# Steady surface composition of a polished phase-change alloy

A model film of composition Ge₂Sb₂Te₅ is polished in an acidic peroxide slurry. Two quantities are sought for steady polishing: the composition of the surface layer and the removal rate. Both decide how long an overburden of 100 nm takes to clear.

## Model and conventions

The index $i$ runs over Ge, Sb and Te. All fractions count these three kinds of atom; oxygen and other species taken up from the slurry are not counted.

- $x_i$ is the atomic fraction in the bulk film: 2/9 for Ge, 2/9 for Sb and 5/9 for Te.
- $\theta_i$ is the atomic fraction in the surface layer, with $\sum_i\theta_i=1$.
- $J_i$ is the number of atoms of element $i$ that leave per area and time, and $J=\sum_i J_i$.
- $k_i$ is the removal coefficient in the law $J_i=k_i\theta_i$. It is positive and constant at fixed slurry, pressure and speed.

The surface layer holds a constant number $N_s$ of alloy atoms per area. Each atom that leaves is replaced from the film beneath, which delivers the elements in the proportions $x_i$. Atoms neither return from the slurry nor diffuse within the film.

The assumed coefficients are 200 nm⁻² s⁻¹ for Ge, 80 nm⁻² s⁻¹ for Sb and 40 nm⁻² s⁻¹ for Te. The film has an assumed atomic density $n$ of 30 nm⁻³, and the layer an assumed site density $N_s$ of 10 nm⁻². The numerical results below therefore belong to this model. The film surface retreats at the speed $R=J/n$.

## Wrong attempt: averaging the coefficients

**This attempt is wrong, and so is its result.**

1. Element $i$ leaves at the rate $J_i=k_i\theta_i$.
2. The film contains the fraction $x_i$ of element $i$, so $\theta_i=x_i$.
3. The total flux is then the arithmetic mean of the coefficients, weighted with the bulk fractions:

$$J_A=\sum_i x_i k_i .$$

With the assumed coefficients, $J_A$ is 84.4 nm⁻² s⁻¹. The retreat speed becomes 2.81 nm/s, and the overburden appears to clear in 35.5 s. **Wrong answer.**

## The symptom: tellurium does not balance

In steady polishing the surface layer keeps its composition. Each element must then leave as fast as the retreating film delivers it.

At the total flux $J_A$, the film delivers tellurium at the rate $x_{\mathrm{Te}}J_A$, which is 46.9 nm⁻² s⁻¹. Step 2 lets it leave at $x_{\mathrm{Te}}k_{\mathrm{Te}}$, which is 22.2 nm⁻² s⁻¹. The difference stays in the layer. If both rates persisted, tellurium would occupy every site after

$$t_{\mathrm{fill}}=\frac{N_s(1-x_{\mathrm{Te}})}{x_{\mathrm{Te}}(J_A-k_{\mathrm{Te}})},$$

which is 0.180 s. This is shorter than the predicted clearing time, so the attempt does not describe a steady state.

A limiting case shows the same fault without numbers. Let $k_{\mathrm{Te}}$ tend to zero while the other two coefficients stay fixed. Tellurium can then no longer leave, and steady removal of an alloy that contains it must stop. The attempt still predicts the flux $x_{\mathrm{Ge}}k_{\mathrm{Ge}}+x_{\mathrm{Sb}}k_{\mathrm{Sb}}$, which is positive.

## The faulty line

The fault is in step 2, $\theta_i=x_i$. The bulk fractions fix the proportions in which atoms *leave* during steady polishing. They do not fix the proportions in which atoms *sit* at the surface.

The two sets of proportions agree if and only if all coefficients are equal. To see this, put $\theta_i=x_i$ into the steady condition $k_i\theta_i=x_iJ$. Since $x_i>0$, this gives $k_i=J$ for every element. Conversely, equal coefficients $k_i=k$ give $J=k$ and hence $\theta_i=x_i$.

Step 2 does hold at one instant: when polishing starts on a freshly exposed surface of bulk composition. The arithmetic mean is the initial flux of that surface.

## The mended derivation

**Balance.** The layer gains element $i$ from the film and loses it to the slurry:

$$N_s\frac{d\theta_i}{dt}=x_iJ(t)-k_i\theta_i,\qquad J(t)=\sum_j k_j\theta_j .$$

**Steady state.** Setting the time derivative to zero gives

$$k_i\theta_i=x_iJ\quad\Longrightarrow\quad \theta_i=\frac{x_i}{k_i}J .$$

**Normalisation.** The surface fractions add up to one, so

$$1=J\sum_j\frac{x_j}{k_j}.$$

With the abbreviation $S=\sum_j x_j/k_j$, the result is

$$\boxed{J=\frac1S,\qquad \theta_i=\frac{x_i/k_i}{S}}$$

The total flux is the harmonic mean of the coefficients, weighted with the bulk fractions. An element with a small coefficient collects at the surface until its larger fraction makes up for its slow removal.

The wrong arithmetic mean $J_A$ lies above the steady flux $J$ over the whole plotted range of the tellurium coefficient $k_{\mathrm{Te}}$, with $k_{\mathrm{Ge}}$ held at 200 nm⁻² s⁻¹ and $k_{\mathrm{Sb}}$ at 80 nm⁻² s⁻¹. Towards small $k_{\mathrm{Te}}$ the steady flux falls to zero, while the arithmetic mean stays positive. The vertical line marks the coefficient of the model film.

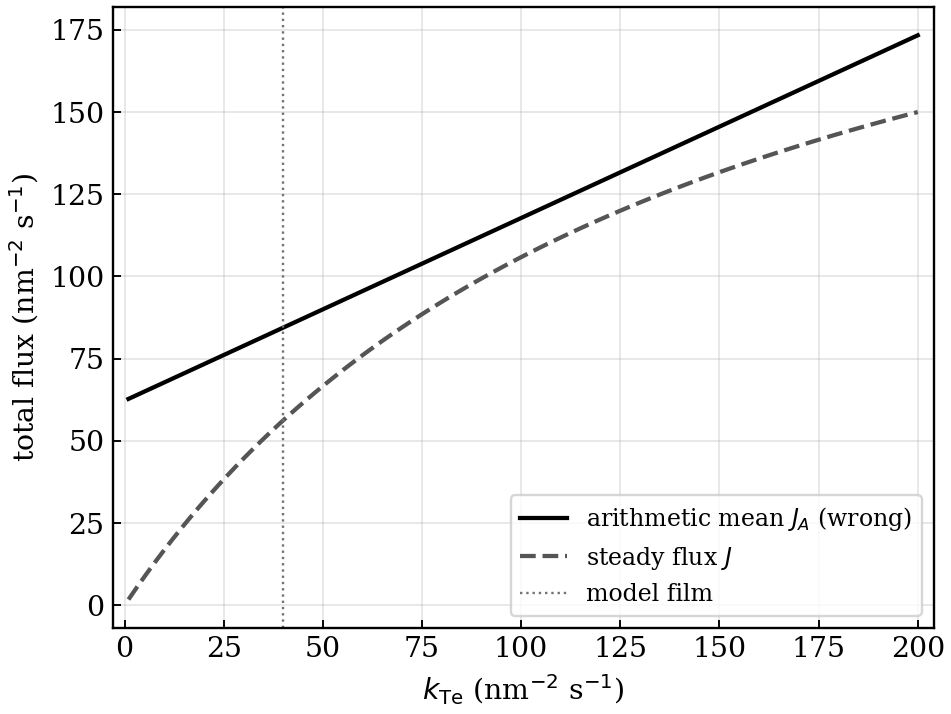

**Approach to the steady state.** Substitute $\theta_i=\sqrt{x_i/k_i}\,u_i$ into the balance. It becomes

$$N_s\frac{du}{dt}=-(K-vv^{T})u,\qquad K=\mathrm{diag}(k_i),\quad v_i=\sqrt{x_ik_i}.$$

The matrix $K-vv^T$ is symmetric. By the interlacing theorem for a rank-one change, its second-smallest eigenvalue is at least $k_{\min}$, the smallest coefficient. The steady state supplies the eigenvalue zero, which is therefore the smallest one. A deviation from the steady state has zero sum over the elements, which makes its vector $u$ orthogonal to the steady one. Every deviation thus decays at least as fast as $\exp(-k_{\min}t/N_s)$.

## Numbers for the model film

| Element | $x_i$ | Removed fraction in the wrong attempt | Steady surface fraction $\theta_i$ | Steady flux $J_i$ (nm⁻² s⁻¹) |
|---|---|---|---|---|
| Ge | 2/9 | 0.526 | 0.0625 | 12.5 |
| Sb | 2/9 | 0.211 | 0.156 | 12.5 |
| Te | 5/9 | 0.263 | 0.781 | 31.2 |

The steady fluxes in the last column stand in the ratio 2:2:5, as the balance demands. Their sum $J$ is 56.2 nm⁻² s⁻¹, and the retreat speed is 1.88 nm/s. The surface layer is richer in tellurium than the film.

## Size of the error

**Removal rate.** The steady condition gives $k_i=x_iJ/\theta_i$. Inserting this into the arithmetic mean yields

$$\frac{J_A}{J}=\sum_i\frac{x_i^2}{\theta_i}=1+\sum_i\frac{(x_i-\theta_i)^2}{\theta_i}.$$

The second form follows by expanding the square and using $\sum_i x_i=\sum_i\theta_i=1$. No term in the last sum is negative, so the attempt never underestimates the steady flux. For the model film it overestimates the flux by 50.1 %.

**Film left behind.** Polishing starts on a surface of bulk composition, so the brief initial phase must be included. Divide the balance by $k_i$, sum over the elements and integrate from time zero. The number of atoms removed per area is

$$M(t)=\frac{t}{S}+\frac{N_s}{S}\left[\sum_i\frac{\theta_i(t)}{k_i}-S\right].$$

Once the layer has reached its steady composition, this becomes

$$M(t)=Jt+N_s\left[\frac{1}{S^2}\sum_i\frac{x_i}{k_i^2}-1\right].$$

The second term is the head start from the fresh surface. Divided by $n$, it amounts to 0.0754 nm of film. At the wrongly predicted clearing time the exponent $k_{\min}t/N_s$ is 142, so the steady composition may be used in $M(t)$.

Stopping at that time leaves 33.3 nm of the overburden in place. Clearing it takes 53.3 s in total, instead of the predicted 35.5 s.

**Choice of the element to speed up.** Differentiating $J=1/S$ gives

$$\frac{k_i}{J}\frac{\partial J}{\partial k_i}=\frac{x_i}{k_i}J=\theta_i .$$

The surface fraction is thus the relative sensitivity of the removal rate to the coefficient of that element. In the arithmetic mean, the corresponding sensitivity is $x_ik_i/J_A$, the removed fraction listed in the table. The wrong attempt therefore points to germanium, while the steady result points to tellurium.

Doubling one coefficient at a time shows the consequence:

| Coefficient doubled | Gain in flux, wrong attempt (%) | Gain in flux, steady result (%) |
|---|---|---|
| $k_{\mathrm{Ge}}$ | 52.6 | 3.23 |
| $k_{\mathrm{Te}}$ | 26.3 | 64.1 |

A slurry change chosen by the arithmetic mean would speed up the element that holds back the model film least.

## Working backwards from a surface reading

The steady condition also yields the coefficients from a surface composition and a total flux. Take a made-up reading on the same alloy in a second slurry: surface fractions of 0.15 for Ge, 0.20 for Sb and 0.65 for Te, at a total flux of 80 nm⁻² s⁻¹. From $k_i=x_iJ/\theta_i$ the coefficients are

- Ge: 119 nm⁻² s⁻¹
- Sb: 88.9 nm⁻² s⁻¹
- Te: 68.4 nm⁻² s⁻¹

Their arithmetic mean with the bulk fractions exceeds the steady flux by 5.10 %. This error is smaller than in the first slurry, because the surface composition lies closer to that of the bulk. The harmonic mean returns the flux of the reading.